# Purge time that limits parasitic oxygen etching of carbon

A graphene sheet goes through a cycle of three steps: an oxygen dose, a purge of length $t_p$, and an ion activation of length $T$. Oxygen left in the gas when the ions are switched on removes extra carbon. The task is to find the shortest purge that keeps this extra loss within an allowance $\varepsilon$ per cycle.

**Conventions.** Time $t$ starts at zero when the oxygen supply closes and the purge begins. Loss is counted in graphene layers, so a loss of 1 is the carbon of one full layer. The symbol $L$ denotes the loss due to residual gas-phase oxygen during activation; removal by oxygen adsorbed during the dose is counted separately. The constants $r_0$, $\tau$, $T$ and $\varepsilon$ are positive, and $t_p\ge 0$.

**Result to be derived.** With residual oxygen decaying with time constant $\tau$, and an added etch rate $r_0e^{-t/\tau}$ while the ions are on,

$$L(t_p)=r_0\tau\,e^{-t_p/\tau}\left(1-e^{-T/\tau}\right),$$

$$t_{p,\min}=\max\left\{0,\ \tau\ln\frac{r_0\tau\left(1-e^{-T/\tau}\right)}{\varepsilon}\right\}.$$

Here $r_0$ is the added rate that would act if the ions were on at $t=0$.

## Route 1: add up the etch rate

The ions are on from $t=t_p$ to $t=t_p+T$. The premise is that residual oxygen removes carbon during this window and not during the purge.

> **Predict.** Which limits belong on the integral of $r_0e^{-t/\tau}$: 0 and $T$, or $t_p$ and $t_p+T$?

The clock started with the purge, so the limits are $t_p$ and $t_p+T$:

$$L(t_p)=\int_{t_p}^{t_p+T} r_0e^{-t/\tau}\,dt .$$

An antiderivative of $e^{-t/\tau}$ is $-\tau e^{-t/\tau}$. Therefore

$$L(t_p)=r_0\tau\left[e^{-t_p/\tau}-e^{-(t_p+T)/\tau}\right]
=r_0\tau\,e^{-t_p/\tau}\left(1-e^{-T/\tau}\right).$$

Now impose $L(t_p)\le\varepsilon$. Dividing by the positive quantity $\varepsilon e^{-t_p/\tau}$ gives

$$\frac{r_0\tau\left(1-e^{-T/\tau}\right)}{\varepsilon}\le e^{t_p/\tau}.$$

> **Predict.** Does taking the logarithm reverse the inequality?

It does not, because the logarithm is an increasing function. Multiplying by $\tau>0$ also keeps the direction:

$$t_p\ge\tau\ln\frac{r_0\tau\left(1-e^{-T/\tau}\right)}{\varepsilon}.$$

A purge cannot have negative length. If the right-hand side is negative, every $t_p\ge0$ satisfies the condition and the shortest choice is zero. This gives the stated maximum.

## Route 2: follow one oxygen molecule

This route replaces the integral over time with an average over molecules. Let $N_0$ residual oxygen molecules be present at $t=0$. Three premises define the model:

- In any short interval $\delta$, a molecule still present leaves with probability $\delta/\tau$, up to terms that vanish faster than $\delta$, whatever its past.
- No molecule returns and none is added.
- While the ions are on, each molecule present adds the same etch rate $\kappa$, so $r_0=\kappa N_0$.

**Survival.** Divide a time $t$ into $n$ equal steps. The molecule must survive all of them, so its survival probability is

$$S(t)=\lim_{n\to\infty}\left(1-\frac{t}{n\tau}\right)^n=e^{-t/\tau}.$$

**Mean stay.** Let $m$ be the mean time a molecule remains. It is finite: the chance of outlasting $k\tau$ is $e^{-k}$, so $m$ is at most $\tau(1+e^{-1}+e^{-2}+\dots)$, a convergent geometric series. During a first short step $\delta$ the molecule spends a time $\delta$, to first order. It survives the step with probability $1-\delta/\tau$ and then has the same mean stay ahead of it as at the start. Hence, to first order in $\delta$,

$$m=\delta+\left(1-\frac{\delta}{\tau}\right)m
\quad\Rightarrow\quad m=\tau .$$

**Mean stay within the activation.** Consider a molecule present when the ions come on. Let $M$ be the mean time it spends in the chamber during the next interval $T$.

> **Predict.** The full mean stay $\tau$ splits into a part before $T$ and a part after $T$. What is the part after $T$?

The molecule reaches the end of the interval with probability $S(T)$. If it does, its further mean stay is again $\tau$, because its past does not matter. The later part is therefore $S(T)\tau$, and

$$\tau=M+S(T)\,\tau
\quad\Rightarrow\quad M=\tau\left(1-e^{-T/\tau}\right).$$

**Total loss.** A molecule survives the purge with probability $S(t_p)$, then etches at rate $\kappa$ for a mean time $M$. Summing over $N_0$ molecules gives the mean loss

$$L(t_p)=N_0\,\kappa\,S(t_p)\,M
=r_0\tau\,e^{-t_p/\tau}\left(1-e^{-T/\tau}\right).$$

**Purge time.** Write $A=\kappa N_0M$ for the loss without a purge. The purge multiplies it by the survival probability, so the requirement is $S(t_p)\le\varepsilon/A$.

- If $A\le\varepsilon$, the condition holds at $t_p=0$, where $S=1$.
- If $A>\varepsilon$, then $S$ must fall to $\varepsilon/A$. Since $S$ decreases steadily, this first happens at $t_p=\tau\ln(A/\varepsilon)$.

With $A=r_0\tau(1-e^{-T/\tau})$, the two cases together are the stated result.

## Work it through for graphene

The allowed loss is $\varepsilon=$ 0.01 layer per cycle. The other inputs are assumed model parameters: $r_0=$ 0.2 layer/s, $\tau=$ 0.5 s and $T=$ 1 s.

> **Predict.** Is a purge needed at all? Compare the loss at $t_p=0$ with the allowance before computing a logarithm.

Without a purge the model gives $A=$ 0.0865 layer per cycle. This exceeds the allowance, so a purge is needed, and its minimum length is

$$t_{p,\min}=\tau\ln\frac{A}{\varepsilon},$$

which equals 1.08 s.

> **Predict.** The allowance is halved. Does the minimum purge double?

It does not. Halving $\varepsilon$ adds $\tau\ln2$ to the purge, here 0.347 s, and the new minimum is 1.43 s.

> **Predict.** The activation is made longer and longer. Does the required purge grow without limit?

It does not. As $T\to\infty$ the factor $1-e^{-T/\tau}$ rises to 1, so the loss without a purge approaches $r_0\tau$. For $r_0\tau>\varepsilon$ the required purge stays below $\tau\ln(r_0\tau/\varepsilon)$, which is 1.15 s in this model.

In the other direction, a short enough activation needs no purge. Setting $A=\varepsilon$ and solving for $T$ gives

$$T_0=-\tau\ln\left(1-\frac{\varepsilon}{r_0\tau}\right)\qquad(r_0\tau>\varepsilon),$$

here 0.0527 s. For $T\le T_0$ the minimum purge is zero.

The minimum purge stays at zero up to $T_0$, then rises and levels off towards $\tau\ln(r_0\tau/\varepsilon)$. The plot shows $t_{p,\min}$ against the activation length $T$ on a logarithmic axis, with $r_0=$ 0.2 layer/s, $\tau=$ 0.5 s and $\varepsilon=$ 0.01 layer per cycle held fixed.

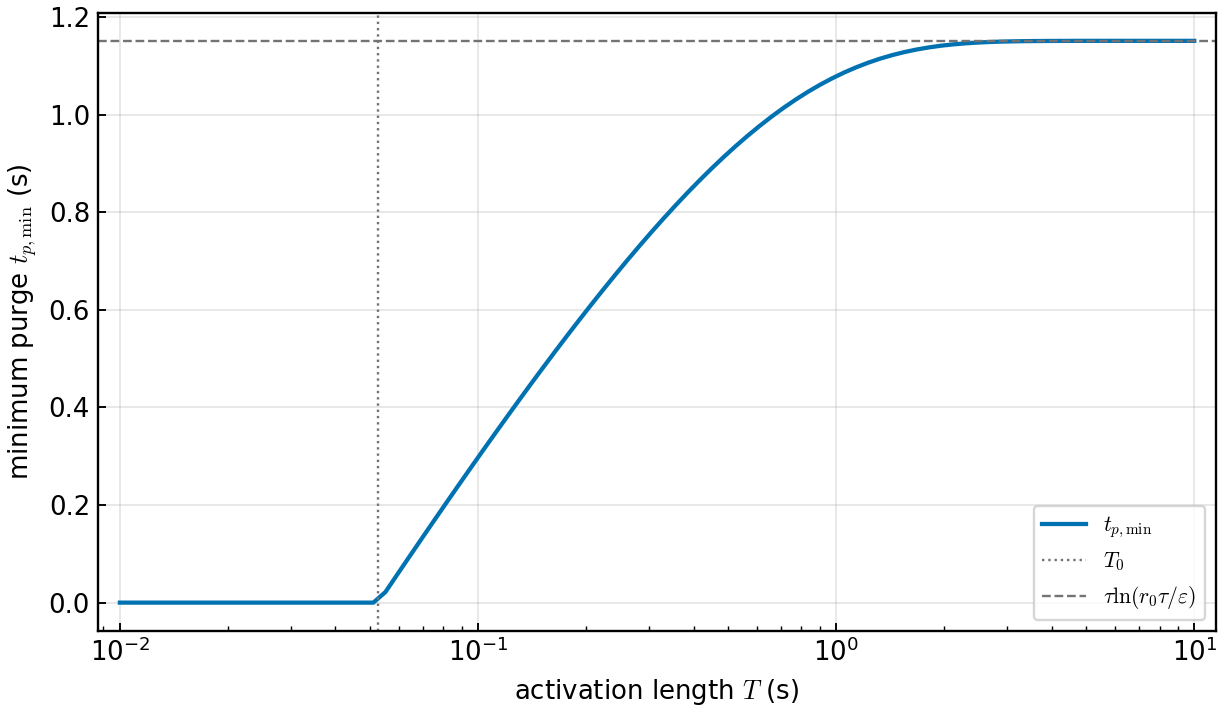

## What each route assumes

**Both routes** take the extra loss to occur while the ions are on, with $r_0$ and $\tau$ the same in every cycle. They also take $\tau$ to be unchanged when the ions come on, and the added rate to be independent of how much carbon has already been removed.

**Route 1** assumes the rate law $r_0e^{-t/\tau}$ and nothing about its molecular origin. It therefore adapts to a rate proportional to the $p$-th power of the oxygen amount, with $p>0$. Since $(e^{-t/\tau})^p=e^{-t/(\tau/p)}$, the same derivation holds with $\tau$ replaced by $\tau/p$.

**Route 2** assumes departures without memory and equal, additive contributions from the molecules. From these it derives the exponential rate law that Route 1 takes as given. Additivity ties it to $p=1$. Its $L$ is a mean over the random departures, so its purge condition bounds the mean loss per cycle.